# A CI matrix for Be $^1S$ from its interlacing roots

## Premises

- $H$ is a self-adjoint, spin-free model Hamiltonian for the four electrons of Be, bounded below and restricted to even-parity $^1S$ states. Its spectrum is taken to begin with at least three discrete levels $\varepsilon_1\le\varepsilon_2\le\varepsilon_3$, counted with multiplicity.
- The configuration functions $\Phi_1=1s^22s^2$, $\Phi_2=1s^22p^2$, $\Phi_3=1s^22s3s$ are orthonormal and lie in the domain of $H$. The elements $H_{ij}=\langle\Phi_i|H|\Phi_j\rangle$ are real.
- $H^{(N)}$ is the configuration-interaction (CI) matrix in the first $N$ functions, with roots $E_1(N)\le\dots\le E_N(N)$.
- The orbitals are the same for every $N$, so $H^{(N)}$ is the leading block of $H^{(N+1)}$.

## Data and problem

The values below are made for the exercise, and all results belong to the model. They share one arbitrary energy zero and are rounded to a step $q$ = 0.01 eV.

| Basis | Symbols | Roots (eV) |
|---|---|---|
| $\Phi_1$ | $a$ | 1.50 |
| $\Phi_1,\Phi_2$ | $\lambda_1,\lambda_2$ | 0.31, 12.26 |
| $\Phi_1,\Phi_2,\Phi_3$ | $\mu_1,\mu_2,\mu_3$ | 0.27, 7.06, 12.42 |
| $\Phi_1,\Phi_3$ | $E'$ (lower root) | 1.49 |

Find the six elements of $H^{(3)}$, their uncertainties, and bounds on the levels $\varepsilon_k$.

## Interlacing

Let $A$ be self-adjoint, with a spectrum that begins with eigenvalues $\alpha_1\le\dots\le\alpha_k$. Any $k$-dimensional subspace of its domain contains a unit vector orthogonal to the first $k-1$ eigenvectors, because this imposes $k-1$ linear conditions. For that vector $\langle A\rangle\ge\alpha_k$.

Take the subspace spanned by the lowest $k$ eigenvectors of $H^{(N)}$. Every unit vector in it has $\langle H\rangle\le E_k(N)$.

1. The choice $A=H^{(N+1)}$ gives $E_k(N+1)\le E_k(N)$.
2. The same argument for the negated matrices reverses the order of the roots and gives $E_k(N)\le E_{k+1}(N+1)$.
3. The choice $A=H$ gives $\varepsilon_k\le E_k(N)$, provided the spectrum of $H$ begins with at least $k$ discrete levels.

This is the Hylleraas–Undheim–MacDonald theorem: for $k\le N$,

$$E_k(N+1)\le E_k(N)\le E_{k+1}(N+1),\qquad \varepsilon_k\le E_k(N).\tag{1}$$

The data obey the interlacing strictly: $\lambda_1<a<\lambda_2$ and $\mu_1<\lambda_1<\mu_2<\lambda_2<\mu_3$.

## Inverting one enlargement

For general $N$ write $\lambda_k=E_k(N)$ and $\mu_j=E_j(N+1)$, and assume strict interlacing. In the basis of the eigenvectors $u_k$ of $H^{(N)}$, completed by $\Phi_{N+1}$, the larger matrix is

$$M=\begin{pmatrix}\operatorname{diag}(\lambda_k)&b\\ b^{T}&d\end{pmatrix},\qquad b_k=\langle u_k|H|\Phi_{N+1}\rangle,\quad d=H_{N+1,N+1}.$$

Define $P(x)=\prod_j(x-\mu_j)$ and $Q(x)=\prod_k(x-\lambda_k)$. Expanding $\det(x-M)=P(x)$ along the last row and dividing by $Q$ gives

$$\frac{P(x)}{Q(x)}=x-d-\sum_k\frac{b_k^2}{x-\lambda_k}.\tag{2}$$

The constant term at large $x$ and the residues at $x=\lambda_k$ yield

$$d=\sum_j\mu_j-\sum_k\lambda_k,\qquad b_k^2=-\frac{\prod_j(\lambda_k-\mu_j)}{\prod_{l\ne k}(\lambda_k-\lambda_l)}.\tag{3}$$

The numerator has $N+1-k$ negative factors and the denominator $N-k$, so $b_k^2>0$. With these values (2) is the partial-fraction expansion of $P/Q$. Hence any strictly interlacing data are reproduced by a real symmetric matrix. The signs of the $b_k$ remain open.

By Cramer's rule $Q/P$ is the last diagonal element of $(x-M)^{-1}$. Its residue at $\mu_j$ is the weight of $\Phi_{N+1}$ in that root:

$$w_j=\frac{Q(\mu_j)}{P'(\mu_j)}.\tag{4}$$

## Reconstruction

From here on $a$, $\lambda_k$ and $\mu_j$ are the tabulated values.

**From one function to two.** Here $H_{11}=a$, and (3) gives

$$H_{22}=\lambda_1+\lambda_2-a,\qquad H_{12}^2=(a-\lambda_1)(\lambda_2-a).$$

Choose the phase of $\Phi_2$ so that $H_{12}>0$. Then $H_{22}$ = 11.07 eV and $H_{12}$ = 3.578 eV.

With $c=\cos\theta$, $s=\sin\theta$ and $0<\theta<\pi/2$, the eigenvectors are $u_1=c\Phi_1-s\Phi_2$ and $u_2=s\Phi_1+c\Phi_2$. Therefore

$$a=c^2\lambda_1+s^2\lambda_2,\qquad H_{12}=sc\,(\lambda_2-\lambda_1),\tag{5}$$

and $s^2=(a-\lambda_1)/(\lambda_2-\lambda_1)$ = 0.0996.

**From two functions to three.** Equation (3) gives $H_{33}=d$ = 7.18 eV, $|b_1|$ = 0.523 eV and $|b_2|$ = 0.914 eV. Rotating back,

$$H_{13}=c\,b_1+s\,b_2,\qquad H_{23}=-s\,b_1+c\,b_2.\tag{6}$$

Choose the phase of $\Phi_3$ so that $b_1>0$. The two signs of $b_2$ then give two matrices with the same six nested roots. Each predicts a lower root in the basis $\Phi_1,\Phi_3$:

$$E'=\frac{a+d}{2}-R,\qquad R=\sqrt{\frac{(d-a)^2}{4}+H_{13}^2}.\tag{7}$$

| Branch | $H_{13}$ (eV) | $H_{23}$ (eV) | Predicted $E'$ (eV) |
|---|---|---|---|
| $b_2<0$ | 0.208 | -1.032 | 1.492 |
| $b_2>0$ | 0.785 | 0.702 | 1.394 |

The product $H_{12}H_{13}H_{23}$ is unchanged when any $\Phi_i$ changes sign. It has opposite signs on the two branches, so no choice of phases turns one into the other.

## Propagation of errors

Assume independent rounding errors, each uniform on $[-q/2,q/2]$. Each datum then has the standard deviation $\sigma=q/\sqrt{12}$ = 0.0029 eV. Work to first order in the errors.

The diagonal elements are sums of one, three and five data with coefficients $\pm1$. Their standard deviations are $\sigma$, $\sqrt3\,\sigma$ and $\sqrt5\,\sigma$.

Logarithmic differentiation of the couplings gives

$$\frac{\delta H_{12}}{H_{12}}=\frac12\left[\frac{\delta a-\delta\lambda_1}{a-\lambda_1}+\frac{\delta\lambda_2-\delta a}{\lambda_2-a}\right],$$

$$\frac{\delta b_k}{b_k}=\frac12\left[\sum_{j=1}^{3}\frac{\delta\lambda_k-\delta\mu_j}{\lambda_k-\mu_j}-\frac{\delta\lambda_k-\delta\lambda_l}{\lambda_k-\lambda_l}\right],\quad l\ne k.\tag{8}$$

From (5), (6) and (7),

$$\delta\theta=\frac{\delta a-c^2\delta\lambda_1-s^2\delta\lambda_2}{2H_{12}},$$

$$\delta H_{13}=c\,\delta b_1+s\,\delta b_2+H_{23}\,\delta\theta,\qquad \delta H_{23}=-s\,\delta b_1+c\,\delta b_2-H_{13}\,\delta\theta,$$

$$\delta E'=\frac{\delta a+\delta d}{2}-\frac{(d-a)(\delta d-\delta a)/4+H_{13}\,\delta H_{13}}{R}.$$

After substitution every inferred quantity $f$ has the form $\delta f=\sum_i g_i\,\delta x_i$, where $x_i$ runs over the six nested roots. Independence gives

$$\sigma_f^2=\sigma^2\sum_i g_i^2,\qquad \operatorname{cov}(f,\tilde f)=\sigma^2\sum_i g_i\tilde g_i.$$

**Choice of branch.** The difference between the given and the predicted $E'$ has the variance $\sigma^2+\sigma_{E'}^2$, where $\sigma_{E'}$ belongs to the prediction. Its magnitude is 0.53 standard deviations for $b_2<0$ and 12 for $b_2>0$. The datum $E'$ thus selects $b_2<0$. The values below follow from the six nested roots with this sign.

| Element | Value (eV) | Standard deviation (eV) |
|---|---|---|
| $H_{11}$ | 1.500 | 0.003 |
| $H_{22}$ | 11.070 | 0.005 |
| $H_{33}$ | 7.180 | 0.006 |
| $H_{12}$ | 3.578 | 0.006 |
| $H_{13}$ | 0.208 | 0.026 |
| $H_{23}$ | -1.032 | 0.014 |

The element $H_{13}$ has the largest uncertainty. Its correlation coefficient with $H_{23}$ is −0.50.

**Narrow gaps.** The smallest interlacing gap is $\Delta=\lambda_1-\mu_1$ = 0.04 eV. By (3),

$$b_1^2=K\Delta,\qquad K=\frac{(\mu_2-\lambda_1)(\mu_3-\lambda_1)}{\lambda_2-\lambda_1},$$

with $K$ = 6.84 eV. Keeping just the term in $1/\Delta$ in (8),

$$\sigma_{b_1}\approx\frac{b_1\sigma}{\sqrt2\,\Delta}=\frac{K\sigma}{\sqrt2\,b_1}.$$

This gives 0.0267 eV, against 0.0266 eV from all terms. At fixed $K$ the absolute error grows as the coupling weakens. A coupling below $\sqrt{Kq}$ = 0.26 eV lowers the first root by less than one rounding step.

The first-order standard deviations of the three couplings are compared with the narrow-gap estimate of $\sigma_{b_1}$ as $\mu_1$ approaches $\lambda_1$ = 0.31 eV, on the branch $b_2<0$ and with $q$ and the other five nested roots held fixed. As the gap closes, the error of $H_{13}$ follows the estimate closely, because $b_1$ enters $H_{13}$ with the large coefficient $c$ = 0.95. The error of $H_{23}$, which contains $b_1$ only through $s$ = 0.32, rises much less, and that of $H_{12}$ does not depend on $\mu_1$.

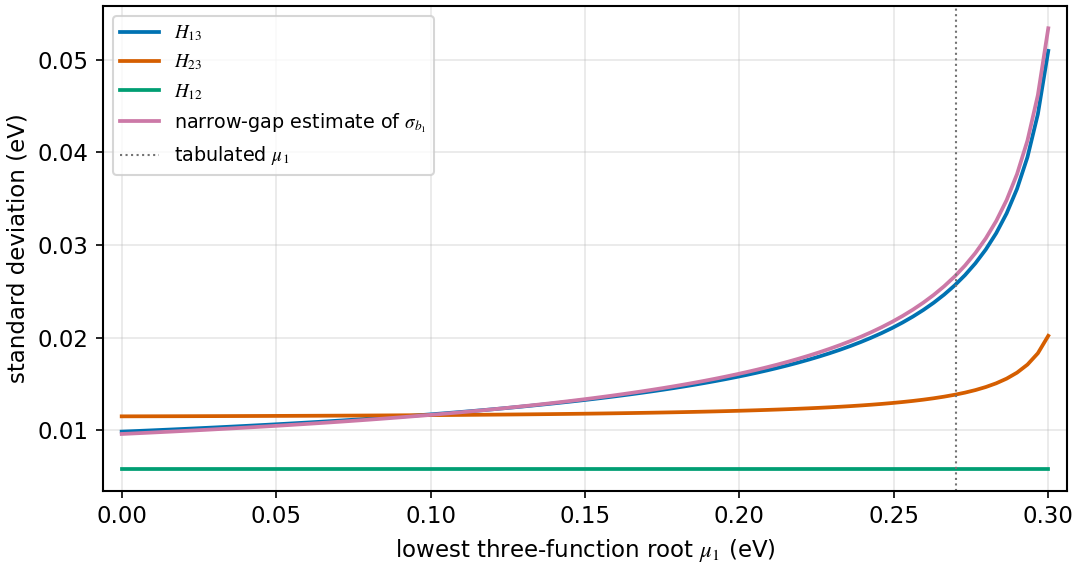

**Check of the linearisation.** Raise $\lambda_1$ and lower $\mu_1$ by $q/2$ each. Equation (3) then raises $b_1$ by 0.062 eV, and the opposite shifts lower it by 0.070 eV. Equation (8) gives 0.065 eV for both magnitudes.

## Bounds on the levels

By (1) the three-function roots are the lowest upper bounds among the nested data. Adding $q/2$ for rounding,

- $\varepsilon_1\le$ 0.275 eV,
- $\varepsilon_2\le$ 7.065 eV,
- $\varepsilon_3\le$ 12.425 eV.

For $N=2$ the second root is mainly $2p^2$, with weight $c^2$ = 0.900. For $N=3$ it is mainly $2s3s$, with weight $w_2$ = 0.964 from (4). Both roots bound the same level $\varepsilon_2$: the bound follows the rank of a root within its symmetry, whichever configuration dominates it.